# Midpoint uncertainty of an exponential-kernel Gaussian process

A Gaussian-process surrogate replaces a costly etch simulator between the settings at which it has been run. For a zero-mean process with covariance $s^2e^{-|x-x'|/l}$ and noise-free runs at two neighbouring settings a distance $h$ apart, the posterior variance midway between them is

$$
\sigma_m^2=s^2\tanh\frac{h}{2l},
$$

and runs outside the gap leave this value unchanged. Both statements are derived below and then turned into a rule for spacing the runs.

## Premises and notation

The simulator returns the depth $d(x)$ of a silicon trench etched in a chlorine plasma. The variable $x$ is the bias power, and all other inputs are held fixed. A reference curve $d_0(x)$ is chosen before the runs, and the surrogate describes the deviation

$$
f(x)=d(x)-d_0(x).
$$

The derivation uses three premises.

1. **Prior.** $f$ is a Gaussian process with mean zero and covariance
$$
k(x,x')=\operatorname{Cov}[f(x),f(x')]=s^2e^{-|x-x'|/l}.
$$
The prior standard deviation $s>0$ has the unit of depth, and the correlation length $l>0$ has the unit of power. Both are known and fixed.
2. **Exact runs.** A run at $x$ returns $f(x)$ without noise.
3. **Neighbours.** Runs exist at $x_1$ and $x_2=x_1+h$ with $h>0$, and none lies between them. Any finite number of further runs may lie at settings $z<x_1$ or $z>x_2$.

The posterior variance is the variance of $f$ at a chosen setting, conditional on the results of all runs. Since $d_0$ is known, it is also the posterior variance of the simulated depth.

**The covariance is admissible.** A covariance function must give every linear combination of process values a non-negative variance. The Fourier transform of the kernel shape is

$$
\int_{-\infty}^{\infty}e^{-|t|/l}\cos(\omega t)\,dt=\frac{2l}{1+\omega^2l^2}.
$$

The kernel is continuous and its transform is integrable, so Fourier inversion gives, for distinct settings $x_i$ and real coefficients $c_i$,

$$
\sum_{i,j}c_ic_jk(x_i,x_j)=\frac{s^2}{\pi}\int_{-\infty}^{\infty}\frac{l}{1+\omega^2l^2}\left|\sum_i c_ie^{\mathrm{i}\omega x_i}\right|^2d\omega\ \ge 0 .
$$

Exponentials with distinct $x_i$ are linearly independent functions of $\omega$. The integral is therefore zero only if all $c_i$ vanish, and the covariance matrix of runs at distinct settings is invertible.

## Step 1: covariances of the three values

Let $m=x_1+h/2$ be the midpoint, and write $f_1=f(x_1)$, $f_2=f(x_2)$ and $f_m=f(m)$. Define

$$
r=e^{-h/(2l)},\qquad 0<r<1 .
$$

The midpoint is $h/2$ away from each run, and the runs are $h$ apart. Premise 1 then gives

$$
\operatorname{Var}f_1=\operatorname{Var}f_2=\operatorname{Var}f_m=s^2,
$$

$$
\operatorname{Cov}(f_m,f_1)=\operatorname{Cov}(f_m,f_2)=s^2r,\qquad \operatorname{Cov}(f_1,f_2)=s^2r^2 .
$$

## Step 2: a residual uncorrelated with both neighbours

Split the midpoint value into a weighted sum of the neighbours and a residual $e$:

$$
f_m=w(f_1+f_2)+e .
$$

The weight $w$ is chosen to make $e$ uncorrelated with $f_1$:

$$
\operatorname{Cov}(e,f_1)=s^2r-w\left(s^2+s^2r^2\right)=0
\quad\Longrightarrow\quad
w=\frac{r}{1+r^2}.
$$

Exchanging $f_1$ and $f_2$ leaves the covariances of Step 1 unchanged, so $\operatorname{Cov}(e,f_2)=0$ holds with the same weight. Dividing numerator and denominator by $r$ gives

$$
w=\frac{1}{r^{-1}+r}=\frac{1}{2\cosh[h/(2l)]}.
$$

Because $\cosh[h/(2l)]>1$, the weight is below $1/2$. The prediction is the average of the two neighbouring deviations, pulled towards the prior mean of zero.

## Step 3: the residual is uncorrelated with every outer run

Take a run at $z<x_1$ and set $E=e^{-(x_1-z)/l}$. The distances from $z$ to $x_1$, $m$ and $x_2$ are $x_1-z$, $(x_1-z)+h/2$ and $(x_1-z)+h$. An exponential of a sum is a product, so

$$
\operatorname{Cov}(f_1,f(z))=s^2E,\qquad
\operatorname{Cov}(f_m,f(z))=s^2rE,\qquad
\operatorname{Cov}(f_2,f(z))=s^2r^2E .
$$

The covariance with the residual follows:

$$
\operatorname{Cov}(e,f(z))=s^2E\left[r-w(1+r^2)\right]=0 .
$$

The bracket is the one that Step 2 set to zero. For $z>x_2$, reflection about $m$ exchanges the two neighbours and gives the same result.

## Step 4: from zero covariance to the posterior

The residual and all run results are linear combinations of values of one Gaussian process, so they are jointly Gaussian. For jointly Gaussian variables, zero covariance between $e$ and each run result implies that $e$ is independent of the whole set of results.

Let the runs return $f_1=y_1$ and $f_2=y_2$. Conditional on all results, $w(f_1+f_2)$ is the known number $w(y_1+y_2)$, while $e$ keeps its original distribution with mean zero. The posterior of $f_m$ is therefore Gaussian, with

$$
\text{mean}=\frac{y_1+y_2}{2\cosh[h/(2l)]},\qquad
\text{variance}=\operatorname{Var}e .
$$

Neither expression contains an outer run.

## Step 5: the variance

Since $e$ is uncorrelated with $f_1$ and $f_2$, its variance equals its covariance with $f_m$:

$$
\operatorname{Var}e=\operatorname{Cov}(e,f_m)=s^2-2w\,s^2r
=s^2\left(1-\frac{2r^2}{1+r^2}\right)=s^2\,\frac{1-r^2}{1+r^2}.
$$

Insert $r^2=e^{-h/l}$ and multiply numerator and denominator by $e^{h/(2l)}$:

$$
\sigma_m^2=s^2\,\frac{e^{h/(2l)}-e^{-h/(2l)}}{e^{h/(2l)}+e^{-h/(2l)}}=s^2\tanh\frac{h}{2l}.
$$

The variance tends to zero as $h\to0$, where the midpoint merges with the runs. It tends to the prior value $s^2$ as $h\to\infty$, where the runs carry no information about the midpoint. The values $y_1$ and $y_2$ do not enter, so the uncertainty of a planned set of runs can be computed before any of them is started.

## The midpoint is the worst place in the gap

Let the prediction be made at $x_1+u$ with $0\le u\le h$, and write

$$
f(x_1+u)=a f_1+b f_2+e_u .
$$

Zero covariance of $e_u$ with $f_1$ and $f_2$ requires

$$
e^{-u/l}=a+b\,e^{-h/l},\qquad e^{-(h-u)/l}=a\,e^{-h/l}+b .
$$

Multiply the second equation by $e^{-h/l}$, subtract it from the first, and multiply the result by $e^{h/l}$. This gives $2a\sinh(h/l)=2\sinh[(h-u)/l]$. Exchanging the roles of the two ends gives $b$:

$$
a=\frac{\sinh[(h-u)/l]}{\sinh(h/l)},\qquad b=\frac{\sinh(u/l)}{\sinh(h/l)} .
$$

For an outer run at $z<x_1$, each covariance with $f(z)$ is the corresponding covariance with $f_1$ multiplied by $E$. Hence $\operatorname{Cov}(e_u,f(z))=E\operatorname{Cov}(e_u,f_1)=0$. The same argument with $f_2$ covers $z>x_2$, so Step 4 applies throughout the gap.

With $A=u/l$ and $B=(h-u)/l$, the posterior variance is

$$
\sigma^2(u)=s^2\left(1-a e^{-A}-b e^{-B}\right)
=s^2\,\frac{\sinh(A+B)-e^{-A}\sinh B-e^{-B}\sinh A}{\sinh(A+B)} .
$$

Use $\sinh(A+B)=\sinh A\cosh B+\cosh A\sinh B$ and $e^{-A}=\cosh A-\sinh A$, with the same form for $B$. The mixed products cancel, and the numerator becomes $2\sinh A\sinh B=\cosh(A+B)-\cosh(A-B)$. Therefore

$$
\sigma^2(u)=s^2\,\frac{\cosh(h/l)-\cosh[(h-2u)/l]}{\sinh(h/l)} .
$$

The subtracted hyperbolic cosine is smallest when its argument is zero, which is at $u=h/2$. The variance is largest there, and the identity $(\cosh q-1)/\sinh q=\tanh(q/2)$ with $q=h/l$ returns $\sigma_m^2$.

## Consequences for the spacing of runs

**The widest gap sets the worst case.** The function $\tanh[h/(2l)]$ increases with $h$. Between the outermost runs, the largest posterior variance is therefore found at the midpoint of the widest gap.

**Largest permitted spacing.** Let the posterior standard deviation be required to stay at or below a target $\sigma_t<s$ between the runs. Solving $s^2\tanh[h/(2l)]=\sigma_t^2$ for $h$ gives

$$
h_{\max}=2l\,\operatorname{artanh}\frac{\sigma_t^2}{s^2}
=l\,\ln\frac{s^2+\sigma_t^2}{s^2-\sigma_t^2}.
$$

**Number of subintervals.** If a gap $h$ is divided into $n$ parts, the widest part is at least $h/n$, and equal parts attain this bound. The smallest sufficient number is therefore $h/h_{\max}$ rounded up to a whole number. It requires $n-1$ new runs.

**Effect of halving a gap.** Let $t=\tanh[h/(4l)]$. The double-argument formula $\tanh[h/(2l)]=2t/(1+t^2)$ gives

$$
\frac{\sigma_m^2(h/2)}{\sigma_m^2(h)}=\frac{1+t^2}{2}>\frac12 .
$$

One new run in the middle of a gap thus reduces the worst standard deviation in that gap by a factor smaller than $\sqrt2$.

## Where the noise-free premise enters

Suppose that each run returns $f$ plus independent Gaussian noise of variance $\nu s^2$, with $\nu>0$. The variance of each neighbouring result is then $s^2(1+\nu)$, while the covariances between different settings stay as before. The condition of Step 2 becomes

$$
r-w'(1+\nu+r^2)=0\quad\Longrightarrow\quad w'=\frac{r}{1+r^2+\nu}.
$$

The new residual $e'$ has the following covariance with the result of an outer run at $z<x_1$:

$$
s^2E\left[r-w'(1+r^2)\right]=s^2E\,\frac{r\nu}{1+r^2+\nu}>0 .
$$

The outer run now carries information that the two neighbours do not supply, and adding it to them lowers the midpoint variance. The independence from outer runs therefore rests on premise 2. A simulator with random sampling noise does not meet that premise.

## Numerical illustration: trench depth against bias power

Six noise-free runs of a model etch simulator are spaced 50 W apart, from 50 W to 300 W. The surrogate has an assumed prior standard deviation $s=$ 20 nm and an assumed correlation length $l=$ 150 W. The reference curve is an assumed straight line, $d_0(x)=d_a+\beta x$, with $d_a=$ 200 nm and $\beta=$ 1.1 nm/W. The results below belong to this model.

**Prediction.** The depth is wanted at 175 W, midway between the runs at 150 W and 200 W. These two runs returned made-up depths of 372 nm and 431 nm. Subtracting the reference curve leaves deviations $y_1=$ 7.0 nm and $y_2=$ 11.0 nm. The weight is

$$
w=\frac{1}{2\cosh[h/(2l)]}=0.4931,
$$

and the reference depth at the midpoint is 392.5 nm. The predicted depth is $d_0(m)+w(y_1+y_2)=$ 401.4 nm.

**Uncertainty.** The posterior standard deviation is

$$
\sigma_m=s\sqrt{\tanh\frac{h}{2l}}=8.13\ \text{nm}.
$$

**Check with all six runs.** Let $K$ be the covariance matrix of the six run values and $\mathbf k$ the vector of their covariances with $f_m$. The general Gaussian conditioning formula gives the variance $s^2-\mathbf k^{\mathsf T}K^{-1}\mathbf k$. Evaluated with the full matrix, it yields a standard deviation of 8.13 nm, in agreement with the two-neighbour formula.

**Choice of new runs.** The standard deviation in this gap is to be at most 5 nm. The largest permitted spacing is

$$
h_{\max}=2l\,\operatorname{artanh}\frac{\sigma_t^2}{s^2}=18.8\ \text{W}.
$$

Dividing the gap into equal parts gives the following worst-case values.

| Equal parts | New runs | Spacing (W) | Largest standard deviation (nm) |
|---|---|---|---|
| 1 | 0 | 50 | 8.13 |
| 2 | 1 | 25 | 5.77 |
| 3 | 2 | 16.7 | 4.71 |

The ratio $h/h_{\max}$ is 2.66, which rounds up to 3 equal parts. Two new runs, at 167 W and 183 W, meet the target throughout the gap, while a single new run does not.

The midpoint standard deviation $\sigma_m$ is plotted against the spacing $h$ for $s=$ 20 nm and $l=$ 150 W, with points for the three divisions in the table. The curve reaches the target of 5 nm at $h_{\max}=$ 18.8 W, and only the point for three equal parts lies below the target.

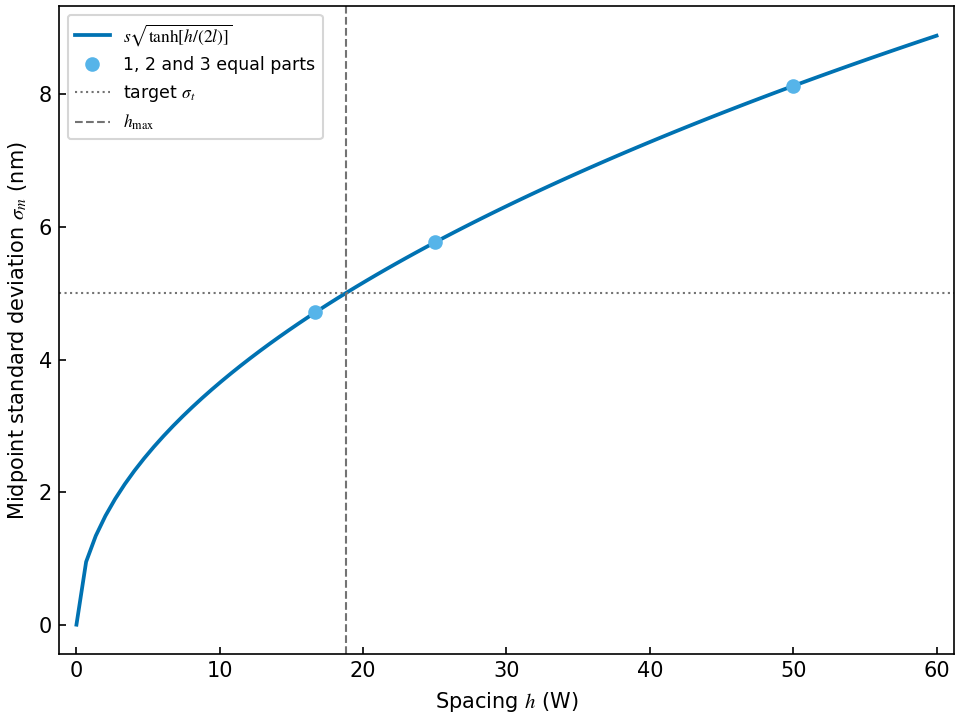

